# Tunnelling current at the Fermi level is proportional to temperature

Electrons tunnel from a metal-like emitter through a thin dielectric. Let $E$ be the energy of their motion across the layer, measured from the emitter Fermi level, and $W \ge 0$ the energy of their motion along it. In a simple barrier model the transmission $D$ depends on $E$ alone, so the current per unit $E$ is $D(E)$ times the number of electrons supplied with any $W$.

Motion along the layer is two-dimensional, with a constant density of states. The supply is therefore

$$\int_0^\infty \frac{dW}{1+e^{(E+W)/kT}} = kT\,\ln\!\left(1+e^{-E/kT}\right),$$

where $T$ is the temperature and $k$ is Boltzmann's constant. Two limits follow:

- At $E=0$ the supply is $kT\ln 2$, proportional to $T$.
- Many $kT$ below the Fermi level it is $-E$, with no temperature left in it.

The first holds although a state at the Fermi level is half filled at every temperature. Electrons with $E=0$ and $W>0$ have a total energy above that level, and only heat puts them there.

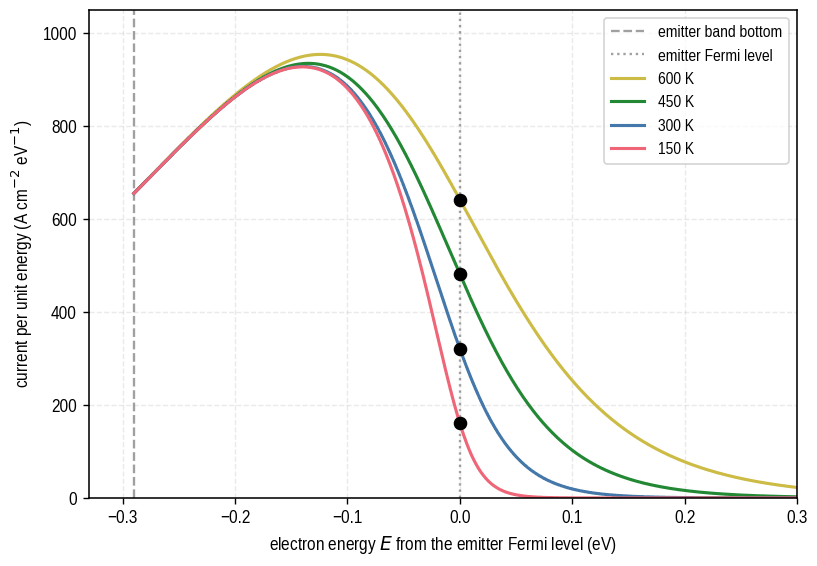

The test case is a WKB calculation for 4.2 nm of a dielectric resembling aluminium oxide, at 5.1 V. The bias makes the return current negligible. The field, about 12 MV/cm, is more than most dielectrics sustain; the model ignores breakdown.

Read the height of the lowest black dot, at 150 K, and step it up the dotted line: two, three and four such heights land on the other dots. At the left edge, the second limit shows as four curves merged into one.

That merged part holds much of the current. From 300 to 600 K the dot doubles its height, while the total current grows by only about 30 %.

**A new case.** The same device, at an unknown temperature, gives a curve that crosses the dotted line at 400 A cm⁻² eV⁻¹. This lies midway between the dots on the 300 K and 450 K curves, so the emitter is at about 375 K. Neither the barrier height nor the tunnelling mass was needed.

Timing: the calculation behind this took 0.05 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
